# Growth of the weight variance without branching

## Problem 1: the moments of the weight

**Lecturer:** We use Hartree atomic units and collect all coordinates in a vector $X$. Let $H=-\tfrac12\nabla^2+V$ with a real, continuous potential, and let $\Psi_T$ be a smooth, positive, normalised trial function with local energy $E_L=H\Psi_T/\Psi_T$. A walker starts from the density $\Psi_T^2$ and moves in continuous imaginary time $s$ according to

$$dX=\nabla\ln\Psi_T\,ds+dB,$$

where $B$ is Brownian motion with variance $s$ per coordinate. We assume that it does not reach infinity in finite time. Without branching, no walker is copied or removed, and each carries the weight

$$W=\exp\left[-\int_0^t E_L(X_s)\,ds\right].$$

Write the average over walks $M_l(t)=\mathbb E[W^l]$ as a quantum matrix element.

### Solution

**Student:** The equation of motion does not contain $V$. Why should a Hamiltonian describe it?

**Lecturer:** The walk has its own Hamiltonian,

$$H_T=H-E_L=-\tfrac12\nabla^2+\frac{\nabla^2\Psi_T}{2\Psi_T}.$$

The generator of the walk is $\mathcal L=\tfrac12\nabla^2+\nabla\ln\Psi_T\cdot\nabla$, and the product rule gives $H_T(\Psi_Tf)=-\Psi_T\mathcal Lf$. For real $f$ and vanishing boundary terms, integration by parts yields

$$\langle\Psi_Tf|H_T|\Psi_Tf\rangle=\tfrac12\int\Psi_T^2\,|\nabla f|^2\,dX\ge0. \tag{1}$$

So $\Psi_T$ is the ground state of $H_T$, with energy zero, and the density $\Psi_T^2$ is stationary.

Let $u(X,t)$ be the mean of $W^l$ over walks starting at $X$. While this mean is finite, the Feynman–Kac formula gives $\partial_tu=(\mathcal L-lE_L)u$ with $u(X,0)=1$. Hence $\partial_t(\Psi_Tu)=-(H_T+lE_L)\Psi_Tu$. Averaging $u$ over the starting density gives

$$M_l(t)=\langle\Psi_T|e^{-tH_l}|\Psi_T\rangle,\qquad H_l=H_T+lE_L. \tag{2}$$

In particular, $H_0=H_T$ and $H_1=H$.

## Problem 2: the growth rate

**Lecturer:** Define $\mathcal R(t)=M_2/M_1^2$. The mean weight of $K$ independent walkers then has relative variance $(\mathcal R-1)/K$. Assume that $H_1$ and $H_2$ have isolated, nondegenerate, positive ground states $\phi_l$, normalised to one, with energies $E(l)$. Find $\mathcal R$ at long times, and decide whether it grows.

### Solution

**Lecturer:** The ground state dominates the spectral expansion of (2), so $M_l\simeq c_le^{-tE(l)}$. Here $c_l=\langle\Psi_T|\phi_l\rangle^2$ is positive because both functions are. Therefore

$$\mathcal R(t)\simeq\frac{c_2}{c_1^2}\,e^{gt},\qquad g=2E(1)-E(2). \tag{3}$$

**Student:** I would subtract a reference energy from $E_L$ and keep the weights near one.

**Lecturer:** That multiplies every weight by the same factor $e^{E_{\rm ref}t}$, which cancels in $\mathcal R$.

**Student:** Then perhaps $g$ vanishes for some well-chosen approximate trial function.

**Lecturer:** Take the expectation of $2H_1=H_T+H_2$ in $\phi_1$. The variational principle gives $\langle\phi_1|H_2|\phi_1\rangle\ge E(2)$, so

$$g\ge\langle\phi_1|H_T|\phi_1\rangle\ge0.$$

By (1), the middle term is positive unless $\phi_1/\Psi_T$ is constant. In that case $E_L$ is constant and all weights are equal. Thus $g=0$ when $\Psi_T$ is the ground state of $H$, and $g>0$ otherwise.

**Student:** But I estimate the energy as a ratio, $\sum_kW_kE_{L,k}/\sum_kW_k$, with $E_L$ taken at the end of walk $k$. Don't the fluctuations cancel?

**Lecturer:** For large $K$ at fixed $t$, the ratio tends to $E_t=\mathbb E[WE_L]/M_1$. Linearising it in the two sums gives the asymptotic variance

$$\frac{\mathbb E[W^2(E_L-E_t)^2]}{KM_1^2}=\frac{\mathcal R}{K}\,\frac{\mathbb E[W^2(E_L-E_t)^2]}{M_2},$$

provided these moments are finite. The last fraction averages $(E_L-E_t)^2$ over end points weighted by $W^2$. Their density is proportional to $\Psi_Te^{-tH_2}\Psi_T$ and tends to the shape $\Psi_T\phi_2$, which is positive everywhere. For nonconstant $E_L$ the fraction therefore stays away from zero, and the factor $\mathcal R$ survives.

## Problem 3: small fluctuations

**Lecturer:** Write $E_L=\bar E+\delta$, where $\bar E=\langle\Psi_T|H|\Psi_T\rangle$ is the variational energy. For the unweighted walk define

$$C(s)=\mathbb E[\delta(X_0)\delta(X_s)],\qquad\sigma^2=C(0),\qquad T_{\rm corr}=\frac1{\sigma^2}\int_0^\infty C(s)\,ds.$$

Assume that $H_T$ has discrete levels $0=\varepsilon_0<\varepsilon_1\le\dots$ with states $|n\rangle$, and that the perturbation series of $E(l)$ in $l$ converges out to $l=2$. Express $g$ to second order in $\delta$.

### Solution

**Lecturer:** Perturbation theory about $H_T$ gives

$$E(l)=l\bar E-l^2\sum_{n>0}\frac{|\langle n|\delta|0\rangle|^2}{\varepsilon_n}+O(\delta^3).$$

**Student:** That needs every excited state of $H_T$. My walk supplies a time series.

**Lecturer:** The time series contains the sum. Since $H_T$ propagates the unweighted walk,

$$C(s)=\langle0|\delta\,e^{-sH_T}\delta|0\rangle=\sum_{n>0}|\langle n|\delta|0\rangle|^2e^{-\varepsilon_ns}.$$

Integration over $s$ shows that the sum in $E(l)$ equals $\sigma^2T_{\rm corr}$. In $2E(1)-E(2)$ the linear terms cancel, and the quadratic terms contribute $(-2+4)\sigma^2T_{\rm corr}$:

$$g=2\sigma^2T_{\rm corr}+O(\delta^3). \tag{4}$$

## Problem 4: the oscillator

**Lecturer:** Take one coordinate, $V=\tfrac12\omega^2x^2$ and $\Psi_T=(\alpha/\pi)^{1/4}e^{-\alpha x^2/2}$, with $\omega,\alpha>0$. Find $g$ for $\alpha^2<2\omega^2$ and compare it with (4).

### Solution

**Student:** Differentiating twice, I get

$$E_L=\frac\alpha2+\frac{\omega^2-\alpha^2}2x^2,\qquad H_T=-\frac12\partial_x^2+\frac{\alpha^2}2x^2-\frac\alpha2.$$

So $H_l$ is another oscillator:

$$H_l=-\frac12\partial_x^2+\frac{\Omega_l^2}2x^2+\frac{(l-1)\alpha}2,\qquad\Omega_l^2=\alpha^2+l(\omega^2-\alpha^2).$$

Its ground energy is $E(l)=\tfrac12\Omega_l+\tfrac12(l-1)\alpha$, which gives

$$g=\omega-\frac\alpha2-\frac12\sqrt{2\omega^2-\alpha^2}. \tag{5}$$

I see no variance in that expression.

**Lecturer:** Set $\eta=(\omega^2-\alpha^2)/\alpha^2$. In the density $\Psi_T^2$, the variable $x^2$ has mean $1/(2\alpha)$ and variance $1/(2\alpha^2)$. Thus

$$\bar E=\frac\alpha4+\frac{\omega^2}{4\alpha},\qquad\delta=\frac{\alpha^2\eta}2\left(x^2-\frac1{2\alpha}\right),\qquad\sigma^2=\frac{\alpha^2\eta^2}8.$$

The function $\delta\,\Psi_T$ is proportional to the second excited state of $H_T$, with energy $2\alpha$. Hence $C(s)=\sigma^2e^{-2\alpha s}$ and $T_{\rm corr}=1/(2\alpha)$. Now expand (5), which is allowed for $|\eta|<\tfrac12$:

$$g=\frac\alpha2\left(2\sqrt{1+\eta}-1-\sqrt{1+2\eta}\right)=\frac{\alpha\eta^2}8-\frac{3\alpha\eta^3}{16}+\dots$$

The first term is $2\sigma^2T_{\rm corr}$.

The plot below compares this term with the exact rate (5) as $\alpha$ varies at fixed $\omega$, up to the limit $\alpha=\sqrt2\,\omega$ of that formula. Both vanish at $\alpha=\omega$, where $\Psi_T$ is the ground state, and they agree nearby. The second-order estimate is too large for a trial function that is too wide ($\alpha<\omega$) and too small for one that is too narrow, where it misses the steep rise of $g$ towards the limit.

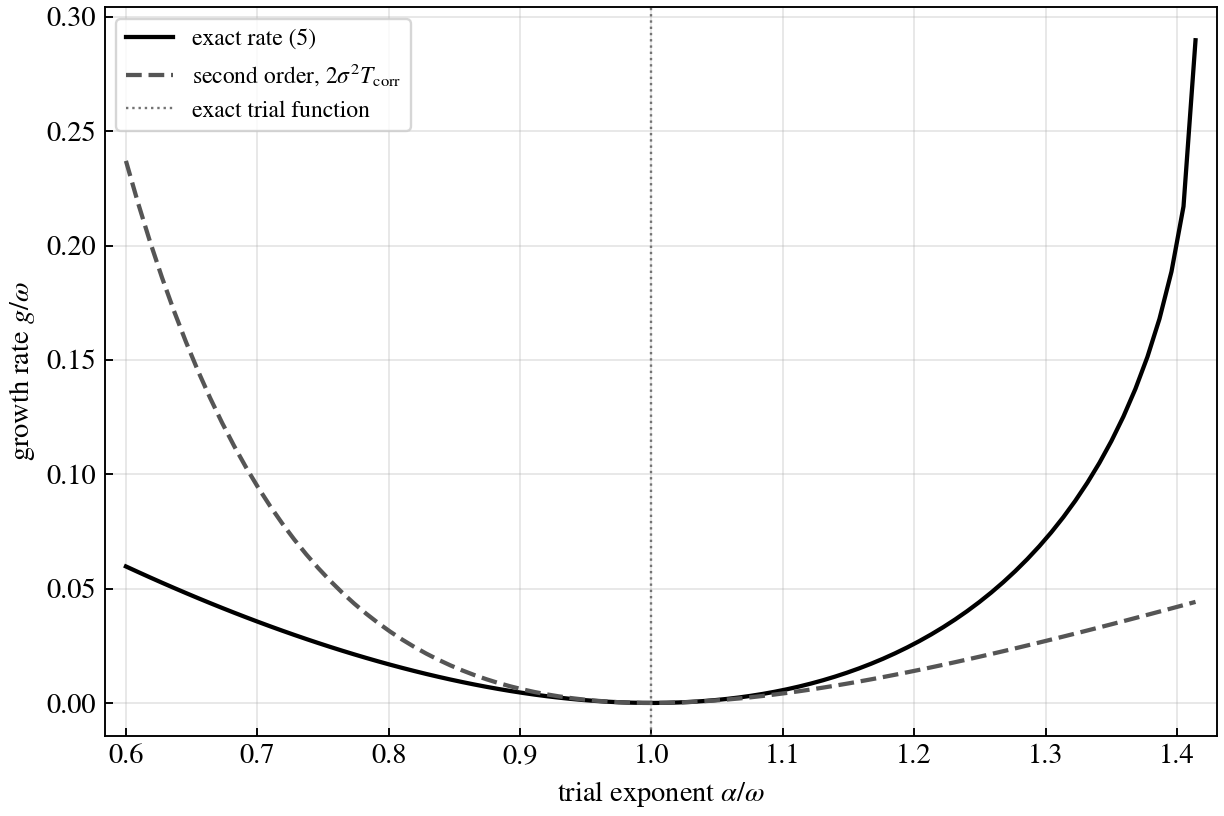

## Problem 5: a trial function that is too narrow

**Lecturer:** Find the oscillator's moments at finite $t$, and decide what happens for $\alpha^2>2\omega^2$.

### Solution

**Student:** The root in (5) turns imaginary, yet $\sigma^2$ and $T_{\rm corr}$ stay finite. I suspect the long-time limit rather than the weights.

**Lecturer:** Then we do without that limit. Insert $\Psi_Tu=A(t)e^{-b(t)x^2/2}$ into the evolution equation of Problem 1 and compare powers of $x$:

$$\dot b=\Omega_l^2-b^2,\qquad\frac{\dot A}A=-\frac b2-\frac{(l-1)\alpha}2,\qquad b(0)=\alpha.$$

The substitution $b=\dot y/y$ gives $\ddot y=\Omega_l^2y$, so

$$y=\cosh\Omega_lt+\frac\alpha{\Omega_l}\sinh\Omega_lt,\qquad A=\left(\frac\alpha\pi\right)^{1/4}\frac{e^{-(l-1)\alpha t/2}}{\sqrt y}.$$

The overlap with $\Psi_T$ is a Gaussian integral that converges while $\alpha+b>0$. It equals $e^{-(l-1)\alpha t/2}\sqrt{2\alpha/(\alpha y+\dot y)}$, that is,

$$M_l=e^{-(l-1)\alpha t/2}\left[\cosh\Omega_lt+\frac{\alpha^2+\Omega_l^2}{2\alpha\Omega_l}\sinh\Omega_lt\right]^{-1/2}. \tag{6}$$

At $\alpha^2=2\omega^2$ the bracket for $l=2$ becomes $1+\alpha t/2$, so (5) still gives the exponential rate.

For $\alpha^2>2\omega^2$, put $\kappa=\sqrt{\alpha^2-2\omega^2}$. The solution for $l=2$ is then $b=\kappa\tan[\arctan(\alpha/\kappa)-\kappa t]$. It reaches $-\alpha$ at

$$t_*=\frac2\kappa\arctan\frac\alpha\kappa,$$

and there $M_2$ diverges. For $\alpha/\omega$ equal to 2, this happens at $\omega t_*$ = 1.35.

**Student:** Could the second moment become finite again later?

**Lecturer:** No. Along each path, $e^{\alpha t}W^2=\exp[(\alpha^2-\omega^2)\int_0^tx^2\,ds]$ does not decrease with $t$, so its mean remains infinite. Meanwhile $M_1$ is finite because $\Omega_1=\omega$. From $t_*$ onwards the weight has a finite mean and an infinite variance, and no finite rate exists.

## Problem 6: $N$ hydrogen molecules far apart

**Lecturer:** Take $N$ H₂ molecules with clamped nuclei, so far apart that we omit interaction and electron exchange between them. Model each as two electrons in a spin singlet, with a symmetric spatial function, bound by a harmonic well and repelling each other harmonically:

$$h=-\tfrac12(\nabla_1^2+\nabla_2^2)+\tfrac12\omega_+^2(r_1^2+r_2^2)-\tfrac14(\omega_+^2-\omega_-^2)\,|\mathbf r_1-\mathbf r_2|^2.$$

Positions are measured from the molecule's centre. The assumed frequencies are $\omega_+$ = 0.6 hartree and $\omega_-$ = 0.5 hartree, and all results below belong to this model.

The trial function is a product of factors $e^{-\alpha r^2/2}$, one per electron, with $\alpha$ minimising $\bar E$. Each walker carries one weight for all $N$ molecules. Find the growth rate, and the number of walkers that gives the mean weight a relative standard error $\epsilon$ = 0.01 at $t$ = 10 inverse hartree.

### Solution

**Lecturer:** With a product trial function, the molecules diffuse independently and their local energies add. The weight is then a product of $N$ independent, identically distributed factors, so

$$\mathcal R_N(t)=\mathcal R_{\rm mol}(t)^N,\qquad g_N=Ng_{\rm mol}. \tag{7}$$

The rate is extensive. In agreement with (4), the covariances add, so $\sigma^2$ is proportional to $N$ while $T_{\rm corr}$ is unchanged.

**Student:** The electrons within a molecule are coupled, so I cannot use (5).

**Lecturer:** Rotate to $(\mathbf r_1\pm\mathbf r_2)/\sqrt2$. Then $h$ separates into three oscillators of frequency $\omega_+$ and three of frequency $\omega_-$, and the trial function keeps the exponent $\alpha$ in all six. By Problem 4, the variational energy per molecule is $3\alpha/2+3(\omega_+^2+\omega_-^2)/(4\alpha)$. Its minimum lies at $\alpha^2=(\omega_+^2+\omega_-^2)/2$, or $\alpha$ = 0.552 in atomic units.

This satisfies $\alpha^2<2\omega_-^2<2\omega_+^2$, so (5) applies to every mode. It gives $g_+$ = 0.00176 hartree and $g_-$ = 0.00307 hartree. The rate per molecule is $g_{\rm mol}=3(g_++g_-)$ = 0.0145 hartree.

For comparison, the modes have opposite values of $\eta$, with $|\eta|$ = 0.180. One molecule has $\sigma^2=3\alpha^2\eta^2/4$ = 0.00744 hartree² and $T_{\rm corr}$ = 0.905 inverse hartree. Equation (4) thus estimates the rate as 0.0135 hartree.

**Student:** The standard deviation of the local energy per molecule falls as $N^{-1/2}$. Shouldn't a larger system be easier?

**Lecturer:** The exponent of $W$ contains the total local energy, whose variance grows as $N$. Multiplying the ratios $M_2/M_1^2$ from (6) over the six modes gives $\mathcal R_{\rm mol}$ = 1.139 at our projection time, which is 0.985 times $e^{g_{\rm mol}t}$. With (7), the required number of walkers is $K=(\mathcal R_N-1)/\epsilon^2$:

| $N$ | $g_Nt$ | $\mathcal R_N$ | $K$ |
|---|---|---|---|
| 1 | 0.145 | 1.14 | 1390 |
| 10 | 1.45 | 3.67 | 2.67 × 10⁴ |
| 100 | 14.5 | 4.44 × 10⁵ | 4.44 × 10⁹ |

**Student:** But these molecules are independent. I could average each molecule's weight separately and multiply the averages.

**Lecturer:** That estimator has relative variance $[1+(\mathcal R_{\rm mol}-1)/K]^N-1$, and for 100 molecules it needs 1.39 × 10⁵ walkers. It uses the factorisation of $W$ to keep $N$ separate weights per walker. With one weight per walker, the condition $(\mathcal R_N-1)/K\le\epsilon^2$ becomes

$$N\le\frac{\ln(1+K\epsilon^2)}{\ln\mathcal R_{\rm mol}}.$$

A population of 1.0 × 10⁶ walkers reaches 35 model molecules, and a population of 1.0 × 10⁹ reaches 88. At fixed projection time and error, the accessible number of molecules grows logarithmically with the number of walkers.